# The absorption identity as a check on rigorous mask solutions

## Geometry and statement

An etched multilayer grating consists of lines of a layered reflector separated by empty grooves, with no absorber on top. We describe it by a piecewise constant relative permittivity $\varepsilon(x,z)$ that is independent of $y$ and has period $P$ in $x$. The $z$ axis points into the mask: vacuum fills $z<0$, and the grating with its substrate fills $0<z<h$. One period cell $\Omega$ has width $P$ and covers this whole depth. A perfect conductor at $z=h$ closes the model, so that no power is transmitted.

The media are linear, local, isotropic and nonmagnetic. Fields vary as $e^{-i\omega t}$ with real $\omega$, so that $\operatorname{Im}\varepsilon>0$ means absorption, and $k=\omega/c=2\pi/\lambda$. For TE light incident in the $xz$ plane the electric field is $E(x,z)\,\hat{\mathbf y}$, and Maxwell's equations reduce to

$$\nabla^2E+k^2\varepsilon E=0,\qquad E(x,h)=0. \tag{1}$$

Continuity of the tangential electric and magnetic fields makes $E$ and its normal derivative continuous at material interfaces. We consider a solution for which $E$ and $\nabla E$ are square integrable over $\Omega$.

A plane wave of unit amplitude arrives at an angle $\theta$ to the normal, with $|\theta|<\pi/2$. The field obeys the Bloch condition $E(x+P,z)=e^{i\alpha_0P}E(x,z)$ and has the expansion

$$E(x,z)=\sum_m E_m(z)\,e^{i\alpha_mx},\qquad \alpha_m=k\sin\theta+\frac{2\pi m}{P}. \tag{2}$$

For two functions $\phi$ and $\psi$ expanded in this way, Parseval's theorem reads

$$\frac1P\int_0^P\phi^*\psi\,dx=\sum_m\phi_m^*\psi_m. \tag{3}$$

Write $\beta_m\equiv k_{z,m}=\sqrt{k^2-\alpha_m^2}$ for the normal wavenumber in vacuum. The propagating orders, which form the set $\mathcal P$, have $\beta_m>0$. Evanescent orders have $\beta_m=i\kappa_m$ with $\kappa_m>0$, and a grazing order has $\beta_m=0$. Above the mask, the radiation condition requires

$$E_m(z)=\delta_{m0}\,e^{i\beta_0z}+R_m\,e^{-i\beta_mz},\qquad z\le0, \tag{4}$$

which defines the reflection amplitudes $R_m$. With the efficiencies $\eta_m=(\beta_m/\beta_0)|R_m|^2$, the identity to be proved is

$$\boxed{\,1-\sum_{m\in\mathcal P}\frac{\beta_m}{\beta_0}|R_m|^2=\frac{k^2}{\beta_0P}\iint_\Omega\operatorname{Im}\varepsilon\,|E|^2\,dx\,dz\equiv A\,} \tag{5}$$

The grooves have $\operatorname{Im}\varepsilon=0$, so $A$ collects its contributions from the layers of the lines and from the substrate.

## First derivation: flux balance in real space

Define the real vector field $\mathbf J=\operatorname{Im}(E^*\nabla E)$. Faraday's law gives $\mathbf H=\nabla\times(E\hat{\mathbf y})/(i\omega\mu_0)$, so the time-averaged Poynting vector is $\mathbf J/(2\omega\mu_0)$. Within each material, Eq. (1) yields

$$\nabla\cdot\mathbf J=\operatorname{Im}\left(|\nabla E|^2+E^*\nabla^2E\right)=-k^2\operatorname{Im}\varepsilon\,|E|^2. \tag{6}$$

Apply the divergence theorem to each material region of the cell between the top surface and a depth $z_1$. The normal component of $\mathbf J$ is continuous, so the two contributions from each internal interface cancel. The Bloch factor has unit modulus and drops out of $E^*\nabla E$. Hence $\mathbf J$ is periodic, and the two side boundaries cancel as well. The horizontal boundaries remain. Their flux, averaged over a period, follows from Eq. (3):

$$F(z)=\frac1P\int_0^PJ_z\,dx=\sum_m\operatorname{Im}\left(E_m^*E_m'\right),$$

where a prime denotes $d/dz$. The integrated form of Eq. (6) is therefore

$$F(0)-F(z_1)=\frac{k^2}{P}\int_0^{z_1}\!\!\int_0^P\operatorname{Im}\varepsilon\,|E|^2\,dx\,dz. \tag{7}$$

At the top surface, Eq. (4) gives $E_m=\delta_{m0}+R_m$ and $E_m'=i\beta_m(\delta_{m0}-R_m)$. The zeroth order contributes

$$\operatorname{Im}\left[i\beta_0(1+R_0^*)(1-R_0)\right]=\beta_0\left(1-|R_0|^2\right),$$

because the cross term $R_0^*-R_0$ is imaginary. Each other order contributes

$$\operatorname{Im}\left(-i\beta_m|R_m|^2\right)=-|R_m|^2\operatorname{Re}\beta_m,$$

which vanishes for evanescent and grazing orders. Adding the orders gives

$$F(0)=\beta_0-\sum_{m\in\mathcal P}\beta_m|R_m|^2. \tag{8}$$

On the conductor $E=0$, so $F(h)=0$. Setting $z_1=h$ in Eq. (7), inserting Eq. (8) and dividing by $\beta_0$ proves Eq. (5). Since the incident wave alone has $F=\beta_0$, the derivation also identifies $\eta_m$ as the fraction of the incident power sent into order $m$, and $A$ as the fraction absorbed.

## Second derivation: radiation from the induced polarization

Now regard the mask as a source that radiates in vacuum in front of the bare conductor. With $s=k^2(\varepsilon-1)E$, Eq. (1) becomes $\nabla^2E+k^2E=-s$. The source obeys the Bloch condition, and its components satisfy

$$E_m''+\beta_m^2E_m=-s_m(z). \tag{9}$$

Two solutions of the homogeneous equation are

$$u_m(z)=\frac{\sin\beta_m(h-z)}{\beta_m},\qquad v_m(z)=e^{i\beta_m(h-z)}, \tag{10}$$

with $u_m=h-z$ for a grazing order. The first vanishes on the conductor, and the second has the form of the reflected wave in Eq. (4). Their Wronskian is $v_mu_m'-v_m'u_m=-1$. Consequently

$$g_m(z,z')=v_m(z_<)\,u_m(z_>),$$

where $z_<$ and $z_>$ are the smaller and larger of $z$ and $z'$, is continuous and has a jump of $-1$ in slope at $z=z'$. It is the Green function that solves $g_m''+\beta_m^2g_m=-\delta(z-z')$ with both boundary conditions.

Without the mask, the field is the standing wave

$$e^{i\beta_0z}-e^{i\beta_0(2h-z)}=-2i\beta_0\,p\,u_0(z),\qquad p=e^{i\beta_0h},$$

in the zeroth order. With the mask it is

$$E_m(z)=-2i\beta_0\,p\,u_0(z)\,\delta_{m0}+\int_0^hg_m(z,z')\,s_m(z')\,dz'. \tag{11}$$

No further homogeneous solution can be added: it would have to be a multiple of both $u_m$ and $v_m$, which are linearly independent.

For $z<0$ we have $z_<=z$ throughout the integral. Comparison with Eq. (4) then gives

$$R_m=e^{i\beta_mh}\left(b_m-p\,\delta_{m0}\right),\qquad b_m=\int_0^hu_ms_m\,dz. \tag{12}$$

The proof consists in evaluating the overlap of source and field,

$$W=\sum_m\int_0^hs_m^*E_m\,dz,$$

in two ways. First, Eq. (3) and the definition of $s$ give $W=(k^2/P)\iint_\Omega(\varepsilon^*-1)|E|^2\,dx\,dz$, and hence

$$\operatorname{Im}W=-\beta_0A. \tag{13}$$

Second, substitution of Eq. (11) gives

$$W=-2i\beta_0\,p\,b_0^*+\sum_m\int_0^h\!\!\int_0^hs_m^*(z)\,g_m(z,z')\,s_m(z')\,dz\,dz',$$

where we used that $u_0$ is real. The kernels $\operatorname{Re}g_m$ and $\operatorname{Im}g_m$ are real and symmetric, so each produces a real quadratic form. The imaginary part of each double integral is thus obtained by replacing $g_m$ with $\operatorname{Im}g_m$.

For a propagating order, $u_m$ is real and $\operatorname{Im}v_m=\beta_mu_m$. For an evanescent order, $u_m=\sinh[\kappa_m(h-z)]/\kappa_m$ and $v_m=e^{-\kappa_m(h-z)}$ are both real, and so are the two functions of a grazing order. Therefore

$$\operatorname{Im}g_m(z,z')=\begin{cases}\beta_m\,u_m(z)\,u_m(z'),&m\in\mathcal P,\\[2pt]0,&m\notin\mathcal P.\end{cases} \tag{14}$$

The double integrals factorize, leaving

$$\operatorname{Im}W=-2\beta_0\operatorname{Re}(p\,b_0^*)+\sum_{m\in\mathcal P}\beta_m|b_m|^2.$$

By Eq. (12), $|b_m|^2=|R_m|^2$ for propagating orders with $m\ne0$, while $|b_0|^2-2\operatorname{Re}(p\,b_0^*)=|R_0|^2-1$. It follows that

$$\operatorname{Im}W=-\beta_0+\sum_{m\in\mathcal P}\beta_m|R_m|^2. \tag{15}$$

Equating Eqs. (13) and (15) proves Eq. (5) again.

## What each route assumes

**Shared premises.** Both routes use the scalar equation (1), which rests on TE polarization, invariance along $y$ and nonmagnetic, isotropic media. Both need real $\omega$ and $\alpha_0$, a lossless medium above the mask, and a single incident wave with $\beta_0>0$. Both take the solution as given and allow grazing orders. Neither uses weak contrast, a thin mask, vertical sidewalls or the sign of $\operatorname{Im}\varepsilon$. If $\operatorname{Im}\varepsilon\ge0$ everywhere, Eq. (5) implies $\sum\eta_m\le1$, with equality for real $\varepsilon$.

**The flux route** needs a continuous normal flux at the interfaces and a value for the flux at the lower boundary. It needs no reference structure, and the conductor enters through the single statement $F(h)=0$. If the integral is stopped at a depth $z_1$, Eq. (7) shows that the transmitted fraction $F(z_1)/\beta_0$ must also be subtracted on the left of Eq. (5).

This route also covers a uniform absorbing half-space $z>d$ of permittivity $\varepsilon_s$. There the decaying solutions are $E_m(d)\,e^{iq_m(z-d)}$, with $q_m^2=k^2\varepsilon_s-\alpha_m^2$ and $\operatorname{Im}q_m>0$, so that

$$F(z)=\sum_m\operatorname{Re}q_m\,|E_m(d)|^2\,e^{-2(z-d)\operatorname{Im}q_m}.$$

This tends to zero with depth. Equation (5) then holds with a cell that extends to $z=\infty$.

**The Green-function route** uses neither the Poynting vector nor the divergence theorem. It needs a square-integrable source, and the interface conditions enter by ensuring that Eq. (9) contains no surface sources. It also needs a reference structure with a known, symmetric Green function. The factorization (14) used real functions $u_m$, which the lossless vacuum and the conductor provide, so the proof as given is tied to that closure. In return it resolves the balance by order: $\operatorname{Im}\int s_m^*E_m\,dz$ equals $\beta_m|R_m|^2$ for each propagating order with $m\ne0$, and vanishes for each evanescent order.

## What the identity tests

Let $\tilde E$ be an approximate field that satisfies the Bloch, interface and conductor conditions and has the form (4), with its own amplitudes. Its defect in the wave equation is $\rho=\nabla^2\tilde E+k^2\varepsilon\tilde E$. The right side of Eq. (6) acquires the term $\operatorname{Im}(\tilde E^*\rho)$, and the steps of the first derivation give

$$\Delta\equiv1-\sum_{m\in\mathcal P}\eta_m-A=-\frac{1}{\beta_0P}\iint_\Omega\operatorname{Im}\left(\tilde E^*\rho\right)dx\,dz. \tag{16}$$

A nonzero $\Delta$ proves an error in the field or in the evaluation of the two sides. A zero value constrains one real projection of $\rho$.

The Fourier modal method retains the orders $|m|\le M$ and solves

$$\tilde E_m''+\sum_{|n|\le M}\left[k^2\hat\varepsilon_{m-n}(z)-\alpha_m^2\delta_{mn}\right]\tilde E_n=0, \tag{17}$$

where $\hat\varepsilon_l=P^{-1}\int_0^P\varepsilon\,e^{-2\pi ilx/P}dx$. These equations state that $\rho$ has no components with $|m|\le M$, while $\tilde E$ has none with $|m|>M$. By Eq. (3), the integral in Eq. (16) vanishes. **A solution of Eq. (17) with these boundary conditions has $\Delta=0$ at every $M$**, so the identity does not measure the truncation error.

## A model etched multilayer

Take $\lambda$ = 13.5 nm and $\theta$ = 6°. All dimensions and permittivities that follow are assumed parameters of a model. The period is 128 nm and the line width $w$ is 64 nm. Each line contains 40 bilayers, with an upper layer of thickness 2.8 nm and permittivity 0.85 + 0.012$i$, and a lower layer of thickness 4.2 nm and permittivity 0.998 + 0.004$i$. The grooves reach the substrate at $d$ = 280 nm. The substrate has the permittivity of the lower layer and a thickness $L=h-d$ of 2000 nm.

In a layer of permittivity $\varepsilon_j$, with the line centred on $x=0$,

$$\hat\varepsilon_l=\delta_{l0}+(\varepsilon_j-1)\frac{\sin(\pi lw/P)}{\pi l},$$

where the fraction equals $w/P$ for $l=0$. Equation (17) has constant coefficients there, so a matrix exponential carries $(\tilde E_m,\tilde E_m')$ across the layer. In the substrate, $\tilde E_m=t_m\sin q_m(h-z)$. Matching this form at $z=d$ and Eq. (4) at $z=0$ determines $R_m$ and $t_m$.

We split $A=A_{\rm lines}+A_{\rm sub}$. The first part is the integral in Eq. (5) over the layers of the line. The second is

$$A_{\rm sub}=\frac{k^2\operatorname{Im}\varepsilon_s}{\beta_0}\sum_m|t_m|^2\left[\frac{\sinh(2L\operatorname{Im}q_m)}{4\operatorname{Im}q_m}-\frac{\sin(2L\operatorname{Re}q_m)}{4\operatorname{Re}q_m}\right]. \tag{18}$$

Three truncations of the model give the following values.

| $M$ | $\eta_0$ | $1-\sum\eta_m$ | $A_{\rm lines}$ | $A_{\rm sub}$ | $A$ |
|---|---|---|---|---|---|
| 1 | 0.17770 | 0.66601 | 0.19049 | 0.47552 | 0.66601 |
| 2 | 0.13127 | 0.68297 | 0.15595 | 0.52702 | 0.68297 |
| 3 | 0.14926 | 0.69376 | 0.14602 | 0.54774 | 0.69376 |

In every row $|\Delta|$ is below 1 × 10⁻⁸, although $\eta_0$ differs by 0.028 between $M=1$ and $M=3$. Errors in the power balance do show. At $M=3$, omitting the weights $\beta_m/\beta_0$ gives $\Delta$ = −0.0011, and ending the integral at the foot of the lines gives $\Delta=A_{\rm sub}$ = 0.548. The identity thus tests the total reflected power against the absorption computed from the interior field, while convergence in $M$ requires a separate comparison of truncations.

Each truncation closes its own power balance, but at a different level: the absorbed fraction climbs to $1-\sum\eta_m$ = 0.666 for $M=1$ and to 0.694 for $M=3$. The curves show the integral in Eq. (5) for the same model, stopped at a depth $z_1$ that runs from the foot of the lines, where it equals $A_{\rm lines}$, to the conductor 2000 nm below. By Eq. (7), the gap between each curve and its own horizontal line is the fraction $F(z_1)/\beta_0$ that is still transmitted at that depth.

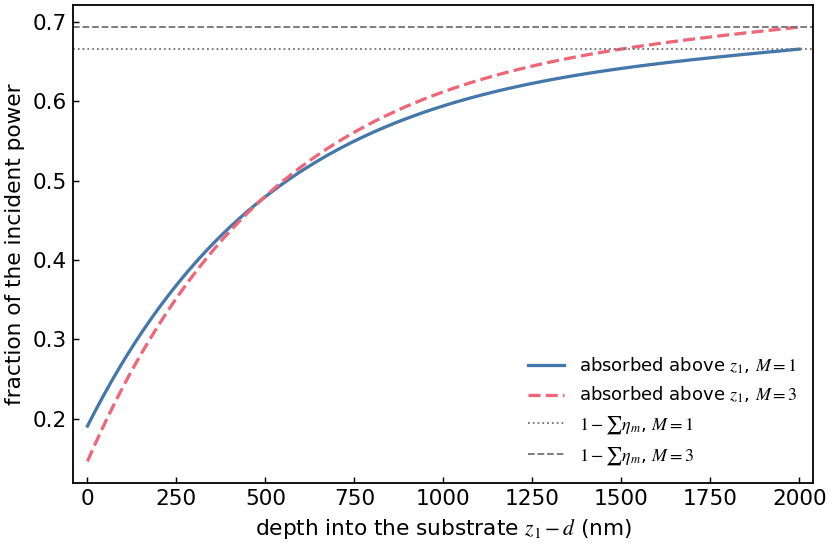

